# Does the narrow Li$_2$ double-resonance line survive collisional dephasing?

**Question.** I am modelling cw optical-optical double resonance on the X–A–G cascade of Li$_2$ with counter-propagating beams. For weak fields, and with the pump tuned inside the Doppler profile, I have this for the G-state population: a Lorentzian in the probe detuning $D_2$, centred at $D_2=(k_2/k_1)D_1$, with full width at half maximum (FWHM)

$$W_0=\Gamma_3+\left|1+\frac{k_2}{k_1}\right|\Gamma_2 .$$

The derivation assumes purely radiative damping. My cell contains a buffer gas, so the coherences also lose phase through collisions. Where does the assumption enter, and what is the first correction without it?

---

**Answer.** The assumption makes two terms of the signal combine into one Lorentzian. With dephasing, the counter-propagating line can become a sum of two Lorentzians with the same centre. The narrow one gets broader, and the second one has the width of the co-propagating line.

## Conventions and premises

Label X, A, G as 1, 2, 3. All rates and detunings are angular frequencies, with $D_1=\omega_{L1}-\omega_{21}$ and $D_2=\omega_{L2}-\omega_{32}$. The pump has $k_1>0$; $k_2$ is positive for a co-propagating and negative for a counter-propagating probe. A molecule with velocity $v$ along the pump beam sees

$$\delta_1=D_1-k_1v,\qquad \delta_2=D_2-k_2v .$$

Level 1 is stable, and levels 2 and 3 lose population at rates $\Gamma_2$ and $\Gamma_3$. The coherences decay at

$$\gamma_{21}=\tfrac12\Gamma_2+\tilde\gamma_{21},\quad
\gamma_{32}=\tfrac12(\Gamma_2+\Gamma_3)+\tilde\gamma_{32},\quad
\gamma_{31}=\tfrac12\Gamma_3+\tilde\gamma_{31}.$$

The tildes mark pure dephasing; radiative damping means that all three vanish. Collisions are taken to change neither populations nor velocities, and their mean line shifts are included in $\omega_{21}$ and $\omega_{32}$. Fields are weak, and the velocity distribution is flat across the resonant slice.

## Where the assumption enters

In the rotating frame, with Rabi frequencies $\Omega_1,\Omega_2$ and couplings $-\hbar\Omega_j/2$, the lowest-order steady state follows from

$$\rho_{21}=\frac{i\Omega_1/2}{\gamma_{21}-i\delta_1},\qquad
\rho_{31}=\frac{(i\Omega_2/2)\,\rho_{21}}{\gamma_{31}-i(\delta_1+\delta_2)},$$

$$\rho_{22}=\frac{\Omega_1}{\Gamma_2}\,\mathrm{Im}\,\rho_{21},\qquad
\rho_{32}=\frac{i(\Omega_2\rho_{22}-\Omega_1\rho_{31})/2}{\gamma_{32}-i\delta_2},\qquad
\rho_{33}=\frac{\Omega_2}{\Gamma_3}\,\mathrm{Im}\,\rho_{32}.$$

Substitution gives

$$\rho_{33}=\frac{\Omega_1^2\Omega_2^2}{8\Gamma_3}\,\mathrm{Re}\left\{\frac{1}{\gamma_{32}-i\delta_2}\left[\frac{2\gamma_{21}}{\Gamma_2(\gamma_{21}^2+\delta_1^2)}+\frac{1}{(\gamma_{21}-i\delta_1)(\gamma_{31}-i(\delta_1+\delta_2))}\right]\right\}.$$

The first term in the bracket passes through the population of level 2. The second passes through the two-photon coherence $\rho_{31}$. For radiative rates the sum collapses to

$$\rho_{33}=\frac{\Omega_1^2\Omega_2^2}{16}\,\frac{1}{(\delta_1^2+\Gamma_2^2/4)\,[(\delta_1+\delta_2)^2+\Gamma_3^2/4]} .$$

A Doppler average that starts from this product has used radiative damping before any velocity integral is done. To drop that assumption, average the two-term expression instead.

## The Doppler average with dephasing

Use $x=\delta_1$ as the integration variable and define

$$\Delta=D_2-\frac{k_2}{k_1}D_1,\qquad p=\frac{|k_2|}{k_1}.$$

For counter-propagating beams $\delta_2=\Delta-px$ and $\delta_1+\delta_2=\Delta+(1-p)x$. Take $p>1$, a probe wavelength shorter than the pump wavelength.

**Population term.** Closing the contour in the lower half-plane encloses one pole, $x=-i\gamma_{21}$:

$$\int_{-\infty}^{\infty}\frac{2\gamma_{21}}{\gamma_{21}^2+x^2}\,\frac{dx}{\gamma_{32}-i(\Delta-px)}=\frac{2\pi}{G-i\Delta},\qquad G=\gamma_{32}+p\gamma_{21}.$$

**Coherence term.** The same pole is again the one in the lower half-plane. The integral is

$$\frac{2\pi}{(G-i\Delta)(g-i\Delta)},\qquad g=\gamma_{31}+(p-1)\gamma_{21}.$$

With the prefactors that do not depend on $\Delta$ removed, the signal is

$$S(\Delta)=\mathrm{Re}\,\frac{g+\Gamma_2-i\Delta}{(G-i\Delta)(g-i\Delta)} .$$

The definitions of $G$ and $g$ give

$$G-g=\gamma_{21}+\gamma_{32}-\gamma_{31}=\Gamma_2+\kappa,\qquad
\kappa=\tilde\gamma_{21}+\tilde\gamma_{32}-\tilde\gamma_{31}.$$

If $\kappa=0$, the numerator cancels the factor $G-i\Delta$, and one Lorentzian of half-width $g$ remains. With radiative rates $2g=\Gamma_3+(p-1)\Gamma_2$, which is your formula.

If $\kappa\neq0$ and $\Gamma_2+\kappa\neq0$, partial fractions give

$$S(\Delta)=\frac{\Gamma_2}{\Gamma_2+\kappa}\,\frac{g}{g^2+\Delta^2}+\frac{\kappa}{\Gamma_2+\kappa}\,\frac{G}{G^2+\Delta^2}.$$

Both terms are centred at $\Delta=0$, so the position $D_2=(k_2/k_1)D_1$ is unchanged. The weights are fractions of the area, and they add to one.

**The other geometries.** For $p<1$ the same steps give the same two weights and the same $G$, with $g=p\gamma_{31}+(1-p)\gamma_{32}$. For co-propagating beams all poles of the coherence term lie in the lower half-plane. Closing the contour in the upper one makes that term vanish, and a single Lorentzian of half-width $G$ is left. The broad component of the counter-propagating line therefore has the width of the co-propagating line.

## What decides the sign of $\kappa$

Let the two transition frequencies carry Gaussian white noise $\xi_1,\xi_2$ with

$$\langle\xi_i(t)\xi_j(t')\rangle=2c_{ij}\,\delta(t-t').$$

Averaging the phase factors gives $\tilde\gamma_{21}=c_{11}$ and $\tilde\gamma_{32}=c_{22}$. The two-photon coherence feels $\xi_1+\xi_2$, so $\tilde\gamma_{31}=c_{11}+c_{22}+2c_{12}$. Hence

$$\kappa=-2c_{12}.$$

- Uncorrelated noise on the two transitions gives $\kappa=0$. The line stays a single Lorentzian, with a larger $g$.
- Noise on the energy of level 2 alone enters the two frequencies with opposite signs. Then $c_{12}<0$, $\kappa>0$, and the broad component has positive weight.
- Noise that moves both frequencies the same way gives $\kappa<0$. For $\Gamma_2+\kappa>0$ the broad Lorentzian is then subtracted.

## The first correction to the width

Write $g_0=\tfrac12[\Gamma_3+(p-1)\Gamma_2]$ and $G_0=\tfrac12[\Gamma_3+(p+1)\Gamma_2]$ for the radiative half-widths. To first order in the dephasing rates there are two contributions.

1. The narrow component broadens: $2g=2g_0+2\tilde\gamma_{31}+2(p-1)\tilde\gamma_{21}$.
2. A fraction $\varepsilon\simeq\kappa/\Gamma_2$ of the area moves into the broad component. Let the half-width become $g_0+\eta$. The half-maximum condition, linear in $\eta$ and $\varepsilon$, is

$$-\frac{\eta}{2g_0^2}+\varepsilon\left[\frac{G_0}{G_0^2+g_0^2}-\frac{1}{2g_0}\right]=\frac{\varepsilon}{2}\left[\frac1{G_0}-\frac1{g_0}\right].$$

Solving for $\eta$ and adding both contributions,

$$W\simeq W_0+2\tilde\gamma_{31}+2(p-1)\tilde\gamma_{21}+\frac{2\kappa}{\Gamma_2}\,\frac{g_0^2\,(G_0^2-g_0^2)}{G_0\,(G_0^2+g_0^2)} .$$

The wings respond differently. For large $|\Delta|$ the two components add up to $S\to(g+\kappa)/\Delta^2$. That is $1+\kappa/g$ times the wing of a single Lorentzian with half-width $g$ and the same total area.

## Size in a model X–A–G cascade

The following parameters are assumed, so the results belong to a model with the Li$_2$ level scheme, not to the measured molecule:

- pump and probe wavelengths 650 nm and 570 nm, hence $p=$ 1.14;
- lifetimes 20 ns for level 2 and 15 ns for level 3;
- at a reference buffer-gas density $n_0$, dephasing rates $\tilde\gamma_{21}/2\pi$, $\tilde\gamma_{32}/2\pi$ and $\tilde\gamma_{31}/2\pi$ of 5, 6 and 7 MHz, each proportional to the density $n$;
- temperature 1000 K, molecular mass 14 amu, and $D_1=0$.

These dephasing rates satisfy $c_{12}^2<c_{11}c_{22}$, as the noise model requires, and they give $\kappa>0$.

The radiative formula predicts a FWHM of 11.7 MHz for counter-propagating beams and 27.6 MHz for co-propagating beams. With dephasing, the counter-propagating line has these properties (widths divided by $2\pi$):

| $n/n_0$ | Area in broad component (%) | First-order FWHM (MHz) | FWHM from the full profile (MHz) | Wing factor $1+\kappa/g$ |
|---|---|---|---|---|
| 0.1 | 4.79 | 13.4 | 13.5 | 1.06 |
| 0.3 | 13.1 | 16.9 | 17.1 | 1.15 |
| 1 | 33.5 | 28.9 | 30.8 | 1.29 |

At the lowest density in the table, the full profile is 14.8 % wider than the radiative formula says. Of the first-order increase, 1.54 MHz comes from the broadening of the narrow component and 0.174 MHz from the transfer of area. The first is the larger part. At the highest density the linear formula gives a smaller width than the full profile.

The broad component supplies a growing share of the signal away from the line centre. The plot shows one half of the symmetric counter-propagating line at $n/n_0=$ 1, with the other model parameters as listed above. The full profile and its two components are divided by the full signal at $\Delta=0$, and the much narrower radiative Lorentzian is scaled to its own peak.

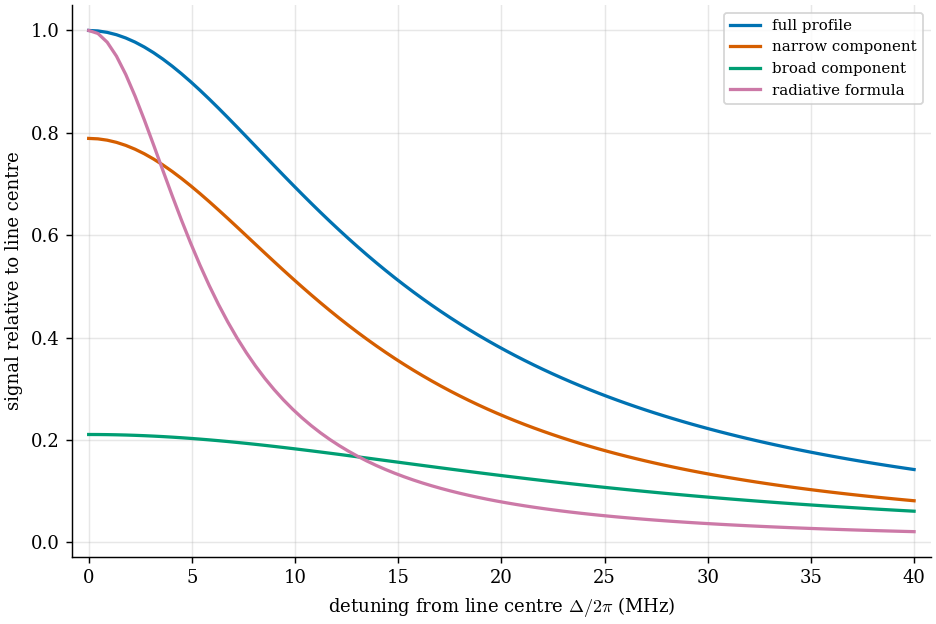

The flat velocity distribution can be checked with the same parameters. The Doppler profile of the pump transition has a $1/e$ half-width of 1680 MHz. At $|\delta_1|=\gamma_{21}$ and the highest density, the Gaussian lies below its peak by a fraction 2.9 × 10⁻⁵.

For your cell, then, replace $W_0$ by the first-order width while the dephasing rates are small compared with the radiative ones. Beyond that, fit two concentric Lorentzians. Within the premises above, the fitted area ratio of broad to narrow is $\kappa/\Gamma_2$, which measures the part of the dephasing that breaks the single-Lorentzian result.